# The diffusive high-energy tail of electrons in a uniform field

In the model of Section 1, with a parabolic band and a constant mean free path, electrons that gain energy from a field and lose it by emitting optical phonons have an occupation whose high-energy part is exponential to leading order. For a mean free path $\lambda$ and a loss $\hbar\omega$ per collision, with $\hbar\omega\ll qE\lambda$ and $\varepsilon\gg qE\lambda$, the occupation is

$$
f_0(\varepsilon)\propto \exp\!\left[-\frac{3\hbar\omega\,\varepsilon}{(qE\lambda)^2}\right].
$$

Two derivations follow. The first expands the Boltzmann equation in angle. The second follows one electron from collision to collision and treats its energy as a random walk.

## 1. Model and conventions

- The field is uniform and the state is steady. $E$ is the field magnitude, $q>0$ the elementary charge, and the force $F=qE$ on an electron points along $+z$.
- The band is parabolic and isotropic with mass $m$. The kinetic energy $\varepsilon=mv^2/2$ is counted from the band edge.
- An electron of speed $v$ and energy above $\hbar\omega$ collides at the rate $v/\lambda$, with $\lambda$ independent of energy.
- Each collision emits one phonon, lowers the energy by $\hbar\omega$ and makes the new direction isotropic. Absorption is left out, which sets the phonon occupation to zero.
- The electrons are dilute, so final states are empty and electrons do not collide with each other. No electrons are created or removed in the tail.

The function $f(\mathbf v)$ is the occupation per unit volume of velocity space, and $f_0(\varepsilon)$ is its average over direction. The number of electrons per unit energy is a different quantity, $n(\varepsilon)\propto\sqrt{\varepsilon}\,f_0(\varepsilon)$.

Two abbreviations are used throughout:

$$
r=\frac{\hbar\omega}{F\lambda},\qquad \kappa_0=\frac{3\hbar\omega}{(F\lambda)^2}.
$$

The ratio $r$ is the small parameter. The energy $1/\kappa_0$ is the decay energy of the tail, and it plays the part that $k_BT$ plays in a Boltzmann factor.

## 2. First derivation: two-term Boltzmann equation

### Step 1: the anisotropic part

The steady Boltzmann equation is

$$
\frac{F}{m}\frac{\partial f}{\partial v_z}=C[f],
$$

where $C$ is the rate of change by collisions. Let $\theta$ be the angle between $\mathbf v$ and the force, and keep two terms:

$$
f(\mathbf v)=f_0(v)+f_1(v)\cos\theta .
$$

With $u=\cos\theta$, the derivative along the force is

$$
\frac{\partial}{\partial v_z}=u\frac{\partial}{\partial v}+\frac{1-u^2}{v}\frac{\partial}{\partial u}.
$$

Now project the equation on $\cos\theta$. On the left, the part linear in $\cos\theta$ is $(F/m)\,df_0/dv$. On the right, electrons leave at the rate $v/\lambda$. They re-enter isotropically, so re-entry contributes nothing to this projection. Hence

$$
\frac{F}{m}\frac{df_0}{dv}=-\frac{v}{\lambda}f_1 .
$$

Since $d\varepsilon=mv\,dv$, this becomes

$$
f_1=-F\lambda\,\frac{df_0}{d\varepsilon}. \tag{1}
$$

A distribution that falls with energy therefore has $f_1>0$: more electrons move along the force than against it.

### Step 2: balance across an energy surface

Consider the sphere of radius $v$ in velocity space, which encloses all states below the energy $\varepsilon$. The field moves every electron through velocity space with the acceleration $F/m$ along $z$. The outward flow through the sphere is

$$
J_{\rm up}=\frac{F}{m}\,2\pi v^2\int_{-1}^{1}u\,(f_0+f_1u)\,du
=\frac{4\pi v^2}{3}\frac{F}{m}f_1 .
$$

Phonon emission carries electrons inward. An electron crosses the surface downward in one collision if its energy lies between $\varepsilon$ and $\varepsilon+\hbar\omega$. For $\varepsilon\geq\hbar\omega$, all these electrons can emit, and the inward flow is

$$
J_{\rm down}=\int 4\pi v'^2\,\frac{v'}{\lambda}f_0\,dv'
=\frac{8\pi}{m^2\lambda}\int_{\varepsilon}^{\varepsilon+\hbar\omega}\varepsilon' f_0(\varepsilon')\,d\varepsilon' .
$$

The second form uses $v'^3dv'=2\varepsilon'd\varepsilon'/m^2$.

In the steady state the number of electrons above $\varepsilon$ is constant, so the two flows are equal. With $v^2=2\varepsilon/m$ and equation (1), the balance is

$$
-\frac{(F\lambda)^2}{3}\,\varepsilon\,\frac{df_0}{d\varepsilon}
=\int_{\varepsilon}^{\varepsilon+\hbar\omega}\varepsilon' f_0(\varepsilon')\,d\varepsilon'. \tag{2}
$$

### Step 3: small energy loss

Expand the integral in the width of its interval:

$$
\int_{\varepsilon}^{\varepsilon+\hbar\omega}\varepsilon' f_0\,d\varepsilon'
=\hbar\omega\,\varepsilon f_0+\frac{(\hbar\omega)^2}{2}\frac{d(\varepsilon f_0)}{d\varepsilon}+\dots
$$

For an exponential with decay constant $\kappa_0$, the second term divided by the first is

$$
\frac{\hbar\omega}{2}\left(\frac1\varepsilon-\kappa_0\right)
=\frac{\hbar\omega}{2\varepsilon}-\frac{3r^2}{2}.
$$

Both parts are small when $\varepsilon\gg\hbar\omega$ and $r\ll1$. The leading term then gives

$$
\frac{df_0}{d\varepsilon}=-\frac{3\hbar\omega}{(F\lambda)^2}f_0=-\kappa_0f_0,
$$

and integration yields

$$
f_0(\varepsilon)\propto e^{-\kappa_0\varepsilon}
=\exp\!\left[-\frac{3\hbar\omega\,\varepsilon}{(qE\lambda)^2}\right]. \tag{3}
$$

The factor $\varepsilon$ stands on both sides of the balance and cancels, so the occupation has no power of $\varepsilon$ in front of the exponential. Equation (1) gives $f_1/f_0=F\lambda\kappa_0=3r$, which is small under the stated premise.

## 3. Second derivation: a random walk in energy

This route uses no angular expansion. It needs the energy change between one collision and the next.

### Step 1: the quantity that is balanced

Let $w(\varepsilon)\,d\varepsilon$ be the rate of collisions by electrons whose energy just before the collision lies in $d\varepsilon$. It is the number of electrons times the collision rate:

$$
w(\varepsilon)=n(\varepsilon)\frac{v}{\lambda}\propto\sqrt\varepsilon\,f_0\,\sqrt\varepsilon=\varepsilon f_0(\varepsilon). \tag{4}
$$

From one collision to the next the energy changes by

$$
\Delta=-\hbar\omega+G,
$$

where $G$ is the energy gained from the field in the flight.

### Step 2: the gain in one flight

A flight starts at speed $v$ with direction cosine $u$, uniformly distributed between $-1$ and $1$. After a time $t$ the displacement along the force is

$$
z=uvt+\frac{Ft^2}{2m}.
$$

To second order in $t$, the path length is

$$
s=vt+\frac{uFt^2}{2m}.
$$

Solving for $t$ to second order in $s$ gives $t=s/v-uFs^2/(2mv^3)$. Inserting this in $z$ and using $mv^2=2\varepsilon$ gives

$$
z=us+\frac{F(1-u^2)}{4\varepsilon}s^2+\dots
$$

The second term describes the bending of the path toward the force. The starting energy is $\varepsilon-\hbar\omega$, which is replaced by $\varepsilon$ in this term because $\hbar\omega\ll\varepsilon$.

A constant mean free path means that $s$ has the probability density $e^{-s/\lambda}/\lambda$, so $\langle s^2\rangle=2\lambda^2$. The directional averages are $\langle u\rangle=0$, $\langle u^2\rangle=1/3$ and $\langle1-u^2\rangle=2/3$. With $G=Fz$, the leading moments are

$$
\langle G\rangle=\frac{(F\lambda)^2}{3\varepsilon},\qquad
\langle G^2\rangle=\frac{2(F\lambda)^2}{3}. \tag{5}
$$

The mean gain comes from the bending alone. Gains and losses along straight paths average to zero, but their squares do not, so straight paths contribute to the spread.

### Step 3: the stationary walk

In the steady state, the average of any smooth function $\varphi$ of the collision energy is the same at successive collisions. Let $\varphi$ vanish outside a finite part of the tail. Then

$$
\int w(\varepsilon)\,\bigl\langle\varphi(\varepsilon+\Delta)-\varphi(\varepsilon)\bigr\rangle\,d\varepsilon=0 .
$$

Expand to second order in $\Delta$ and integrate by parts. Because $\varphi$ is arbitrary,

$$
\frac{d}{d\varepsilon}\left[\langle\Delta\rangle w-\frac{d}{d\varepsilon}\left(\frac{\langle\Delta^2\rangle}{2}w\right)\right]=0 .
$$

The bracket is the net flow of the walk toward higher energy. It vanishes, since nothing is created or removed in the tail.

Write $B=(F\lambda)^2/3$. To leading order, $\langle\Delta\rangle=B/\varepsilon-\hbar\omega$ and $\langle\Delta^2\rangle/2=B$. The condition of zero flow is

$$
\left(\frac{B}{\varepsilon}-\hbar\omega\right)w-B\frac{dw}{d\varepsilon}=0 .
$$

Insert $w\propto\varepsilon f_0$:

$$
Bf_0-\hbar\omega\,\varepsilon f_0-Bf_0-B\varepsilon\frac{df_0}{d\varepsilon}=0 .
$$

The first and third terms cancel. What remains is

$$
\frac{df_0}{d\varepsilon}=-\frac{\hbar\omega}{B}f_0=-\frac{3\hbar\omega}{(F\lambda)^2}f_0 ,
$$

which is again equation (3).

The cancellation shows what the bending does. If the mean gain $B/\varepsilon$ were dropped, the walk would give $w\propto e^{-\kappa_0\varepsilon}$ and hence $f_0\propto e^{-\kappa_0\varepsilon}/\varepsilon$. The decay constant would survive, but the prefactor would be wrong.

## 4. What each route assumes

Both routes use the model of Section 1: constant $\lambda$, isotropic scattering, one emitted phonon per collision, a parabolic band and a steady uniform state. They differ in what they truncate.

| | Two-term equation | Random walk |
|---|---|---|
| Truncated quantity | angular dependence after $\cos\theta$ | energy steps after second order |
| Role of $r\ll1$ | weak anisotropy, and small loss on the scale $1/\kappa_0$ | small steps on the scale $1/\kappa_0$ |
| Role of $\varepsilon\gg F\lambda$ | second harmonic small against the first | weakly bent flights |

### The truncated angle

Add a term $f_2P_2(\cos\theta)$ with $P_2(u)=(3u^2-1)/2$. With the third harmonic omitted, the projection on $P_2$ is

$$
\frac{2F}{3m}\left(\frac{df_1}{dv}-\frac{f_1}{v}\right)=-\frac v\lambda f_2 .
$$

For the exponential solution this gives

$$
\frac{f_2}{f_1}=2r+\frac{F\lambda}{3\varepsilon}.
$$

The two conditions in the table follow: $r\ll1$ and $\varepsilon\gg F\lambda$.

### The truncated energy steps

For $\varepsilon\gg F\lambda$ the flights become straight, and $\Delta=-\hbar\omega+Fsu$ no longer depends on $\varepsilon$. The stationary condition is then $w(\varepsilon)=\langle w(\varepsilon-\Delta)\rangle$. An exponential $w\propto e^{-\kappa\varepsilon}$ satisfies it if $\langle e^{\kappa\Delta}\rangle=1$. With $a=\kappa F\lambda<1$, the average over $s$ and $u$ gives

$$
\frac12\int_{-1}^{1}\frac{du}{1-au}=\frac{\operatorname{artanh}a}{a}=e^{ar}. \tag{6}
$$

This condition keeps all orders of the energy step. The logarithm of $\langle e^{\kappa\Delta}\rangle$ is convex in $\kappa$, starts at zero with slope $-\hbar\omega$, and diverges as $a\to1$. Equation (6) therefore has one positive root.

For small $r$, use $\operatorname{artanh}a/a=1+a^2/3+a^4/5+\dots$ and expand the exponential. The root is

$$
a=3r-\frac{117}{10}r^3+\dots,\qquad
\kappa=\kappa_0\left(1-\frac{39}{10}r^2+\dots\right). \tag{7}
$$

The leading term is the result of both derivations. The next term measures the error of the decay constant.

### Where the two routes part

Equation (2) can also be solved at large $\varepsilon$ without expanding its integral. An exponential then requires $a^2/3=1-e^{-ar}$, which gives

$$
\kappa=\kappa_0\left(1-\frac32r^2+\dots\right).
$$

The difference from equation (7) is $\frac{12}{5}r^2$, and the second harmonic supplies it. At large $\varepsilon$, $f_2=2rf_1=6r^2f_0$ to leading order. Its contribution to the projection on $\cos\theta$ replaces $df_0/d\varepsilon$ by

$$
\frac{d}{d\varepsilon}\left(f_0+\frac25f_2\right)=\left(1+\frac{12}{5}r^2\right)\frac{df_0}{d\varepsilon}.
$$

The upward flow rises by this factor, so the decay constant falls by $\frac{12}{5}r^2$ in relative terms. The two routes thus agree at leading order, and the difference at the next order is accounted for.

The ratio $r$ is the only parameter of the plotted decay constants $\kappa/\kappa_0$, which hold at large $\varepsilon$ and come from the root of equation (6), from equation (2) with its integral unexpanded, and from equation (7) up to the $r^2$ term. Both roots approach the leading result $\kappa=\kappa_0$ as $r$ decreases, and the two-term value lies above the root of equation (6). The expansion follows that root at small $r$ and drops below it as $r$ grows.

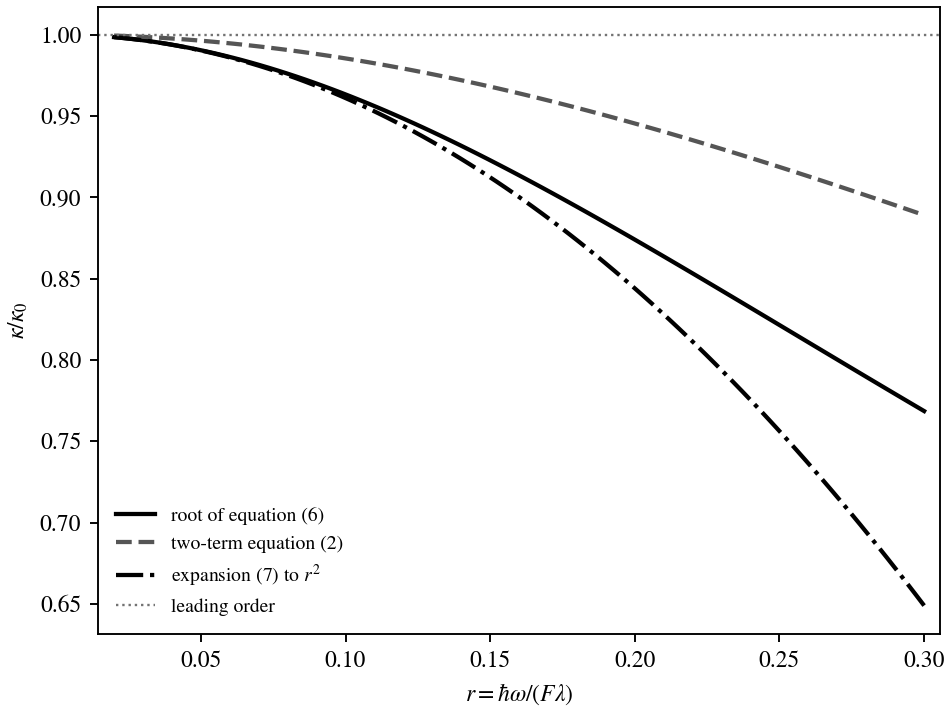

## 5. Numbers for a germanium model

The compiled optical-phonon wavenumber of germanium is 300.9 cm⁻¹ (Ioffe Institute, 300 K). Multiplication by $hc$ gives $\hbar\omega=$ 37.3 meV. The mean free path is an assumed 10 nm, and the parabolic band is part of the model. The table therefore describes this model.

The column $1/\kappa_0$ follows from equation (3), and the column $1/\kappa$ from the root of equation (6).

| $E$ (V/cm) | $qE\lambda$ (eV) | $r$ | $1/\kappa_0$ (eV) | $1/\kappa$ (eV) |
|---|---|---|---|---|
| 2 × 10⁵ | 0.200 | 0.187 | 0.357 | 0.403 |
| 3 × 10⁵ | 0.300 | 0.124 | 0.804 | 0.851 |
| 4 × 10⁵ | 0.400 | 0.0933 | 1.43 | 1.48 |

In each row the root gives a slower decay than the leading formula, as the negative correction in equation (7) requires. The relative difference between the decay constants falls from 11.2 percent in the first row to 3.22 percent in the last.

For two energies in the tail, equation (3) gives

$$
\frac{f_0(\varepsilon_2)}{f_0(\varepsilon_1)}=\exp\!\left[-\frac{3\hbar\omega(\varepsilon_2-\varepsilon_1)}{(qE\lambda)^2}\right].
$$

Take $\varepsilon_1=$ 2 eV and $\varepsilon_2=$ 3 eV. The ratio is 0.0609 at the lowest field of the table and 0.497 at the highest. The field doubles between these rows, so $1/\kappa_0$ grows fourfold and the logarithm of the ratio shrinks to one quarter.

The same formula turns a ratio of occupations into a mean free path within the model:

$$
\lambda=\frac{1}{qE}\sqrt{\frac{3\hbar\omega(\varepsilon_2-\varepsilon_1)}{\ln[f_0(\varepsilon_1)/f_0(\varepsilon_2)]}} .
$$

The inputs are occupations. If numbers of electrons per unit energy are given instead, each is first divided by $\sqrt\varepsilon$.